# Thirring expansion of the harmonic heat capacity in frequency moments

## Statement

**Premises.** A harmonic system has $g$ vibrational degrees of freedom ($g=3N$ for $N$ atoms in three dimensions). Its force constants $K_{ij}$ do not depend on temperature, and all its angular frequencies $\omega_i$ are positive. The dynamical matrix is $D_{ij}=K_{ij}/\sqrt{m_im_j}$, with eigenvalues $\omega_i^2$. Let $k$ be the Boltzmann constant, $y=\hbar/(kT)$ and

$$\mu_{2n}=\frac1g\sum_i\omega_i^{2n}=\frac1g\,\mathrm{Tr}\,D^n .$$

**Result.** The heat capacity at fixed volume is

$$\frac{C}{gk}=1-\frac{\mu_2y^2}{12}+\frac{\mu_4y^4}{2\cdot5!}-\frac{5\,\mu_6y^6}{6\cdot7!}+\dots
=1+2\sum_{n\ge1}(-1)^n(2n-1)\,\zeta(2n)\,\frac{\mu_{2n}y^{2n}}{(2\pi)^{2n}},$$

where $\zeta$ is the Riemann zeta function. For finite $g$ the series converges if and only if

$$T>T_c=\frac{\hbar\omega_{\max}}{2\pi k}.$$

The coefficients follow from traces, so no frequency has to be computed. The highest frequency is needed for $T_c$.

## Smallest model with unequal masses

Two atoms move along a line between rigid walls. Three equal springs $f$ join wall, atom 1, atom 2 and wall, so there are two degrees of freedom. The masses are those of gallium, $m_1=$ 69.723 amu, and nitrogen, $m_2=$ 14.007 amu. The spring constant is an assumed parameter, $f=$ 100 N/m. The numbers below belong to this model, not to crystalline gallium nitride.

With

$$s=\frac1{m_1}+\frac1{m_2},\qquad \delta=\frac1{m_2}-\frac1{m_1},$$

the closed solution is

$$\omega_\pm^2=f\left(s\pm\tfrac12\sqrt{s^2+3\delta^2}\right),\qquad
\frac{C}{2k}=\frac12\sum_{\pm}\frac{(y\omega_\pm/2)^2}{\sinh^2(y\omega_\pm/2)},$$

and the moments are

$$\mu_2=fs,\qquad \mu_4=\frac{f^2}{4}(5s^2+3\delta^2),\qquad \mu_6=\frac{f^3s}{4}(7s^2+9\delta^2).$$

The quanta are $\hbar\omega_+=$ 62.8 meV and $\hbar\omega_-=$ 23.0 meV, which gives $T_c=$ 116 K.

Values of $C/(2k)$, with the series cut after the stated power of $y$:

| $T$ (K) | $y^2$ | $y^4$ | $y^6$ | closed form |
|---|---|---|---|---|
| 600 | 0.93027 | 0.93489 | 0.93462 | 0.93463 |
| 300 | 0.72108 | 0.79493 | 0.77791 | 0.78085 |
| 100 | -1.51024 | 4.47131 | -7.94013 | 0.30289 |

In the first two rows $T>T_c$, and each added term brings the sum closer to the closed form. In the last row $T<T_c$, and each added term takes it further away.

Temperature $T$ is varied above $T_c$ in the plot of $C/(2k)$, with $m_1=$ 69.723 amu, $m_2=$ 14.007 amu and $f=$ 100 N/m held fixed. As $T$ falls, the sum cut after $y^2$ visibly leaves the closed form first, then the one cut after $y^4$, and last the one cut after $y^6$. At the left edge all three miss it clearly, although the full series still converges there.

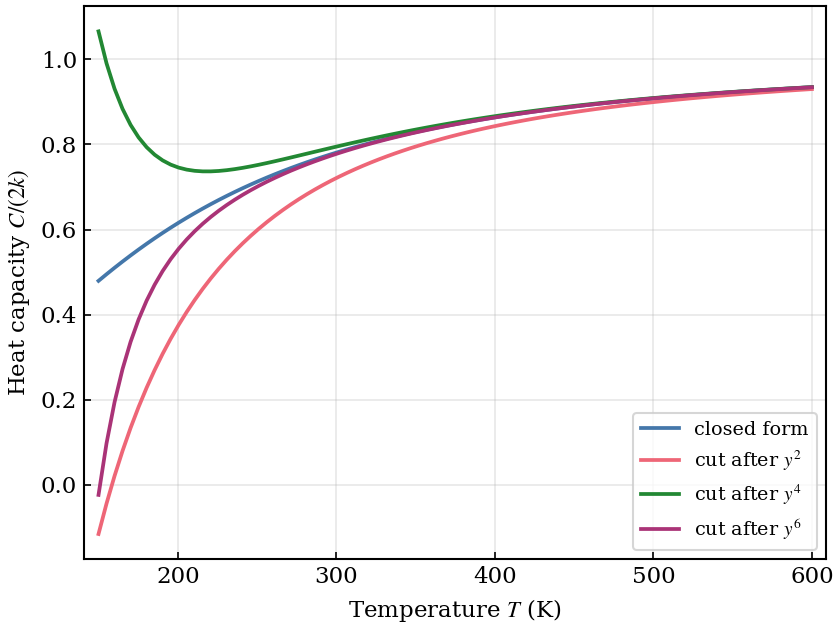

**Effect of the mass difference.** At fixed $f$ and $s$, $\mu_2$ does not depend on $\delta$. The mass difference therefore enters first at order $T^{-4}$. Compared with two equal masses of the same $s$, it raises $C/(2k)$ at that order by

$$\frac{f^2\delta^2y^4}{5\cdot4^3},$$

which is 0.0155 at 300 K.

## Proof of the general statement

**One mode.** Let $x=y\omega$. The mean energy, including the zero-point part, is

$$E=\frac{\hbar\omega}{2}\coth\frac{x}{2}
=kT\left[1+2\sum_{j\ge1}\frac{x^2}{x^2+4\pi^2j^2}\right],$$

by the partial-fraction expansion of the hyperbolic cotangent. For $x<2\pi$ each fraction is a geometric series in $x^2/(4\pi^2j^2)$. The double sum converges absolutely, so the sum over $j$ may be done first:

$$E=kT\left[1-2\sum_{n\ge1}(-1)^n\zeta(2n)\left(\frac{x}{2\pi}\right)^{2n}\right].$$

Since $x\propto1/T$, the $n$th term varies as $T^{1-2n}$. Differentiation with respect to $T$ multiplies it by $-(2n-1)/T$, so

$$\frac{1}{k}\frac{dE}{dT}=1+2\sum_{n\ge1}(-1)^n(2n-1)\,\zeta(2n)\left(\frac{x}{2\pi}\right)^{2n}.$$

Inserting the values of $\zeta(2)$, $\zeta(4)$ and $\zeta(6)$ gives the coefficients $-1/12$, $1/(2\cdot5!)$ and $-5/(6\cdot7!)$.

**All modes.** Averaging over the $g$ modes replaces $x^{2n}$ by $\mu_{2n}y^{2n}$. The trace of $D^n$ is the sum of the $n$th powers of the eigenvalues $\omega_i^2$, which gives the trace formula.

**Convergence.** If $y\omega_{\max}<2\pi$, the series is a finite sum of convergent series. If $y\omega_{\max}\ge2\pi$, the $n$th term has magnitude at least $1/g$, because $\zeta(2n)>1$ and the highest mode alone contributes at least $1/g$ to the average of $(y\omega_i/2\pi)^{2n}$. The terms then do not tend to zero, and the series diverges. The condition $y\omega_{\max}<2\pi$ is $T>T_c$.

## Proof for the model

For displacements $u_1,u_2$ the potential energy is $\frac f2[u_1^2+(u_2-u_1)^2+u_2^2]$. Hence

$$D=f\begin{pmatrix}2/m_1&-1/\sqrt{m_1m_2}\\-1/\sqrt{m_1m_2}&2/m_2\end{pmatrix},$$

$$\mathrm{Tr}\,D=2sf,\qquad \det D=\frac{3f^2}{m_1m_2}=\frac{3f^2}{4}(s^2-\delta^2).$$

The roots of $\lambda^2-\lambda\,\mathrm{Tr}\,D+\det D=0$ are the stated $\omega_\pm^2$. Both are positive, since the trace and the determinant are positive. The higher moments follow from

$$\mathrm{Tr}\,D^2=(\mathrm{Tr}\,D)^2-2\det D,\qquad
\mathrm{Tr}\,D^3=(\mathrm{Tr}\,D)^3-3\,\mathrm{Tr}\,D\,\det D,$$

each divided by $g$. The part of $\mu_4$ that contains $\delta$ is $3f^2\delta^2/4$. Multiplied by $y^4/(2\cdot5!)$, it gives the stated shift.